# Frequency shift in cantilever torque magnetometry

## Problem

A single-domain magnetic particle is fixed to the free end of a cantilever. Its easy axis and the undeflected beam both point along $z$, and a uniform magnetic field of magnitude $B$ is applied along $+z$. The particle has moment $M$ and anisotropy field $B_k$. Show that the field changes the resonance frequency $f_0$ of a flexural mode by

$$\frac{\Delta f}{f_0}=\frac{M\,B\,B_k}{2\,k\,L_e^{2}\,(B+B_k)},$$

where $k$ is the modal stiffness referred to the tip displacement and $L_e$ is the tip deflection divided by the tip slope. Evaluate the shift for a model samarium-cobalt particle in a field of 1 T.

## Premises and conventions

1. **Beam.** The cantilever has length $L$, bending stiffness $EI$ and mass per length $\mu$, all constant. It is non-magnetic and undamped, and it is clamped at $z=0$. It bends in the $xz$ plane with small deflection $w(z,t)$ along $x$, and obeys Euler–Bernoulli beam theory. A prime denotes $d/dz$.
2. **Particle.** The particle is a point at $z=L$, rigidly fixed to the beam. Its mass and rotary inertia are set to zero. Its easy axis follows the tip tangent, so it makes the angle $\beta=w'(L)$ with $z$ to first order.
3. **Moment.** The moment has constant magnitude $M$ and rotates as one unit. At each instant it sits in the local minimum of the magnetic energy for the present value of $\beta$.
4. **Anisotropy.** The anisotropy is uniaxial. Its energy is $\tfrac12 M B_k\sin^2\gamma$, with $\gamma$ the angle between moment and easy axis. This defines $B_k$. Here $B$ and $B_k$ are both in tesla, and $M$ is in joule per tesla.
5. **Field.** The field is uniform, so it exerts a couple on the particle and no net force.
6. **Initial state.** The moment points along $+z$ when the beam is straight. The opposite state is treated separately in step 6.
7. **Order of the result.** Angles are kept to first order in the torque, and the frequency shift to first order in the magnetic stiffness. The chosen mode is nondegenerate.

The frequency shift is $\Delta f=f-f_0$, with $f_0$ the frequency at $B=0$. A positive value means stiffening.

## Step 1: Magnetic energy

Let $\hat m=(m_x,m_y,m_z)$ be the direction of the moment and $\hat n=(\sin\beta,0,\cos\beta)$ the easy axis. The Zeeman energy plus the anisotropy energy is

$$U=-MB\,m_z+\tfrac12MB_k\left[1-(\hat m\cdot\hat n)^2\right].$$

First we show that the moment stays in the bending plane. Near the straight state $m_x$, $m_y$ and $\beta$ are small. Since $\hat m$ is a unit vector,

$$m_z=1-\tfrac12(m_x^2+m_y^2)$$

to second order, and therefore

$$\hat m\cdot\hat n=1-\tfrac12\left[(m_x-\beta)^2+m_y^2\right].$$

Insertion gives, apart from a constant,

$$U=\tfrac12MB(m_x^2+m_y^2)+\tfrac12MB_k\left[(m_x-\beta)^2+m_y^2\right].$$

The component $m_y$ enters only through $\tfrac12M(B+B_k)m_y^2$. This is least at $m_y=0$, so the moment lies in the $xz$ plane.

One angle now suffices. Let $\theta$ be the angle of the moment from $+z$, counted in the same sense as $\beta$. The energy in the plane is

$$U(\theta,\beta)=-MB\cos\theta+\tfrac12MB_k\sin^2(\theta-\beta).$$

## Step 2: Direction of the moment

At the minimum the derivative with respect to $\theta$ vanishes:

$$MB\sin\theta+\tfrac12MB_k\sin 2(\theta-\beta)=0.$$

For $\beta=0$ this is solved by $\theta=0$. The second derivative there is

$$\left.\frac{\partial^2U}{\partial\theta^2}\right|_{0}=M(B+B_k)>0,$$

so the point is a minimum. By the implicit function theorem the minimum continues as a smooth function $\theta(\beta)$ for small $\beta$. To first order the condition becomes

$$B\theta+B_k(\theta-\beta)=0,$$

with the solution

$$\theta=\frac{B_k}{B+B_k}\,\beta .$$

The moment thus turns by less than the easy axis. The angle between the two is

$$\beta-\theta=\frac{B}{B+B_k}\,\beta .$$

## Step 3: Magnetic torque on the tip

Let $U_{\min}(\beta)=U(\theta(\beta),\beta)$ be the energy after the moment has adjusted. The chain rule gives

$$\frac{dU_{\min}}{d\beta}=\frac{\partial U}{\partial\theta}\frac{d\theta}{d\beta}+\frac{\partial U}{\partial\beta}=\frac{\partial U}{\partial\beta},$$

because $\partial U/\partial\theta=0$ at the minimum. The remaining derivative is

$$\frac{\partial U}{\partial\beta}=-\tfrac12MB_k\sin2(\theta-\beta)=MB\sin\theta,$$

where the last equality uses the equilibrium condition of step 2. The torque on the tip in the sense of increasing $\beta$ is minus this derivative:

$$\tau=-MB\sin\theta .$$

It equals the torque of the field on the moment, as the balance of torques requires. With the first-order angle from step 2,

$$\tau=-\kappa\beta,\qquad \boxed{\kappa=\frac{M\,B\,B_k}{B+B_k}} .$$

The particle therefore acts on the beam as a torsion spring of stiffness $\kappa$ attached to the tip. Its energy is $U_{\min}=\text{const}+\tfrac12\kappa\beta^2$. The reciprocal,

$$\frac1\kappa=\frac1{MB}+\frac1{MB_k},$$

shows two springs in series. One ties the moment to the field, and the other ties the moment to the easy axis.

## Step 4: Beam with a torsion spring at its tip

The action of the beam and the spring is

$$S=\int dt\left[\int_0^L\left(\tfrac12\mu\dot w^2-\tfrac12EI\,w''^2\right)dz-\tfrac12\kappa\,w'(L)^2\right].$$

Hamilton's principle requires $\delta S=0$. Two integrations by parts transform the variation of the bending energy:

$$\int_0^L EI\,w''\,\delta w''\,dz=\left[EI\,w''\,\delta w'-EI\,w'''\,\delta w\right]_0^L+\int_0^L EI\,w''''\,\delta w\,dz .$$

The clamp sets $\delta w(0)=\delta w'(0)=0$. The variations inside the beam and the two variations at the tip are independent, so

$$\mu\ddot w+EI\,w''''=0,$$

$$EI\,w''(L)=-\kappa\,w'(L),\qquad w'''(L)=0 .$$

The first tip condition contains the magnetic couple. The second states that no transverse force acts on the tip.

Now let $\varphi(z)$ be the mode for $\kappa=0$, with angular frequency $\omega_0$, and $\psi(z)$ the corresponding mode for $\kappa\neq0$, with angular frequency $\omega$. They obey

$$EI\,\varphi''''=\mu\omega_0^2\varphi,\qquad EI\,\psi''''=\mu\omega^2\psi .$$

Multiply the second equation by $\varphi$ and the first by $\psi$, subtract, and integrate over the beam:

$$\mu(\omega^2-\omega_0^2)\int_0^L\varphi\psi\,dz=EI\int_0^L(\varphi\psi''''-\psi\varphi'''')\,dz .$$

Two integrations by parts in each term turn the right side into boundary terms, since the integrals of $\varphi''\psi''$ cancel:

$$EI\left[\varphi\psi'''-\varphi'\psi''-\psi\varphi'''+\psi'\varphi''\right]_0^L .$$

At $z=0$ every term vanishes by the clamp. At $z=L$ the conditions $\psi'''=\varphi'''=\varphi''=0$ leave $-EI\,\varphi'(L)\psi''(L)$. The couple condition replaces $-EI\,\psi''(L)$ by $\kappa\psi'(L)$. Hence

$$\omega^2-\omega_0^2=\frac{\kappa\,\varphi'(L)\,\psi'(L)}{\mu\int_0^L\varphi\psi\,dz}.$$

No expansion in $\kappa$ has been made in this identity.

## Step 5: First-order frequency shift

Normalise the unperturbed mode by $\varphi(L)=1$. Its amplitude is then the tip displacement. The definition of the effective length becomes

$$L_e=\frac{\varphi(L)}{\varphi'(L)}=\frac1{\varphi'(L)} .$$

Define the modal mass and modal stiffness by

$$m=\mu\int_0^L\varphi^2\,dz,\qquad k=m\omega_0^2 .$$

This $k$ measures the bending energy. For tip amplitude $a$, the mode equation and two integrations by parts give

$$\tfrac12a^2EI\int_0^L\varphi''^2dz=\tfrac12a^2EI\int_0^L\varphi\varphi''''dz=\tfrac12a^2\mu\omega_0^2\int_0^L\varphi^2dz=\tfrac12ka^2 .$$

Since the mode is nondegenerate, $\psi$ can be normalised so that $\psi\to\varphi$ as $\kappa\to0$. The right side of the identity in step 4 already carries one factor $\kappa$. To first order $\psi$ may therefore be replaced by $\varphi$:

$$\omega^2-\omega_0^2=\frac{\kappa}{m L_e^2}.$$

Division by $\omega_0^2=k/m$ yields

$$\frac{\omega^2}{\omega_0^2}=1+\frac{\kappa}{kL_e^2}.$$

The same ratio holds for $f^2/f_0^2$. Expansion of the square root to first order gives $\Delta f/f_0=\kappa/(2kL_e^2)$. With $\kappa$ from step 3,

$$\boxed{\frac{\Delta f}{f_0}=\frac{M\,B\,B_k}{2\,k\,L_e^{2}\,(B+B_k)}}$$

This is the required result.

**Dimensions.** The product $MB$ is an energy, $B_k/(B+B_k)$ is a pure number, and $kL_e^2$ is an energy. The right side is therefore a pure number.

## Step 6: Consequences

**Weak field.** For $B\ll B_k$ the shift tends to $MB/(2kL_e^2)$. It is linear in $B$ and determines $M$ once $k$ and $L_e$ are known. In this limit the moment turns with the easy axis.

**Strong field.** For $B\gg B_k$ the shift tends to $MB_k/(2kL_e^2)$. The moment stays along the field, and the anisotropy supplies the torque.

The field ratio $B/B_k$ is varied in the plot at fixed $M$, $B_k$, $k$ and $L_e$, and the relative shift is shown in units of its strong-field limit $MB_k/(2kL_e^2)$. The full result leaves the weak-field line and levels off towards the strong-field limit. The two limits cross at $B=B_k$, where the full shift is half the value they share.

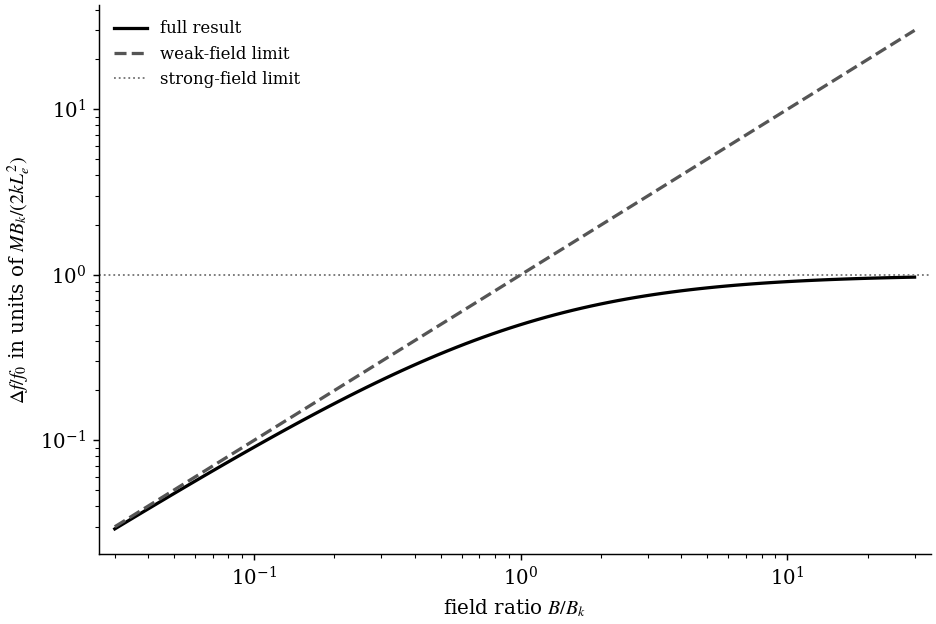

**Separation of the two unknowns.** The reciprocal of the result is

$$\frac{f_0}{\Delta f}=\frac{2kL_e^2}{M}\left(\frac1B+\frac1{B_k}\right).$$

Plotted against $1/B$, this is a straight line. Its slope is $2kL_e^2/M$, and its intercept divided by its slope is $1/B_k$.

**Moment opposite to the field.** Suppose the moment starts at $\theta=\pi$. With $\theta=\pi+\eta$ the energy becomes

$$U=MB\cos\eta+\tfrac12MB_k\sin^2(\eta-\beta).$$

This is the earlier energy with $B$ replaced by $-B$. The second derivative with respect to $\eta$ at $\eta=\beta=0$ is $M(B_k-B)$, so the state is a local minimum for $B<B_k$. Its torsion stiffness is

$$\kappa_-=-\frac{MBB_k}{B_k-B}.$$

The frequency falls in this state. Reversal of the moment changes the sign of the shift and also its magnitude, because $B_k-B$ replaces $B_k+B$.

## Step 7: Effective length of the fundamental mode

Write $u=z/L$ and $\lambda^4=\mu\omega^2L^4/(EI)$. The mode equation becomes $d^4\psi/du^4=\lambda^4\psi$. Up to a factor, the solution that obeys the clamp and the condition of zero tip force is

$$\psi=\cosh\lambda u-\cos\lambda u-\sigma(\sinh\lambda u-\sin\lambda u),\qquad \sigma=\frac{\sinh\lambda-\sin\lambda}{\cosh\lambda+\cos\lambda}.$$

In the variable $u$ the couple condition reads $d^2\psi/du^2=-s\,d\psi/du$ at $u=1$, with $s=\kappa L/(EI)$. Insertion of $\psi$, multiplication by $(\cosh\lambda+\cos\lambda)/(2\lambda)$ and use of $\cosh^2\lambda-\sinh^2\lambda=\cos^2\lambda+\sin^2\lambda=1$ give

$$\lambda(1+\cosh\lambda\cos\lambda)+s(\sinh\lambda\cos\lambda+\cosh\lambda\sin\lambda)=0 .$$

For $s=0$ the lowest positive root is $\lambda_1=$ 1.8751. The ratio of tip deflection to tip slope follows from the same mode shape:

$$\frac{L_e}{L}=\frac{\sinh\lambda_1\sin\lambda_1}{\lambda_1(\sinh\lambda_1\cos\lambda_1+\cosh\lambda_1\sin\lambda_1)} .$$

Its value is 0.7265. The effective length is thus shorter than the beam.

The modal stiffness in these variables is

$$k=\frac{EI\,\lambda_1^4}{L^3}\,J,\qquad J=\int_0^1\varphi^2\,du,$$

with $J=$ 0.2500. The static stiffness under an end force is $3EI/L^3$, and $k$ is 1.030 times as large. The stiffness in the boxed result is the modal one.

## Numerical illustration

The particle is a model samarium-cobalt cube on a model cantilever. The following parameters are assumed, and the resulting shift belongs to this model.

| Quantity | Value | Status |
|---|---|---|
| Field $B$ | 1 T | given |
| Cube edge | 200 nm | assumed |
| Magnetisation | 8 × 10⁵ A/m | assumed |
| Anisotropy field $B_k$ | 30 T | assumed |
| Beam length $L$ | 0.1 mm | assumed |
| Modal stiffness $k$ | 0.002 N/m | assumed |
| Frequency $f_0$ | 28000 Hz | assumed |
| Tip amplitude | 20 nm | assumed |

**Moment.** Magnetisation times volume gives $M=$ 6.40 × 10⁻¹⁵ J/T.

**Torsion stiffness.** The boxed formula of step 3 gives $\kappa=$ 6.19 × 10⁻¹⁵ J per squared radian. The factor $B_k/(B+B_k)$ is 0.968, so the finite anisotropy lowers the shift by 3.23 percent from its value for a moment locked to the easy axis.

**Effective length.** Step 7 gives $L_e=$ 0.0726 mm.

**Angles.** At the assumed amplitude the tip turns by 2.75 × 10⁻⁴ rad and the moment by 2.66 × 10⁻⁴ rad.

**Frequency shift.** The result of step 5 gives

$\Delta f/f_0=$ 2.93 × 10⁻⁴, and hence $\Delta f=$ 8.21 Hz.

**Check without expansion in $\kappa$.** The expression for $k$ in step 7 gives $s=\kappa\lambda_1^4J/(kL^2)=$ 9.57 × 10⁻⁴. The frequency equation of step 7 is solved with this $s$ for its lowest root $\lambda_2$. Since $f$ is proportional to $\lambda^2$, the relative shift is $(\lambda_2/\lambda_1)^2-1=$ 2.93 × 10⁻⁴. It differs from the first-order result by a relative amount of 5 × 10⁻⁴.

The model particle, with its moment along the 1 T field, raises the cantilever frequency by **8.21 Hz**.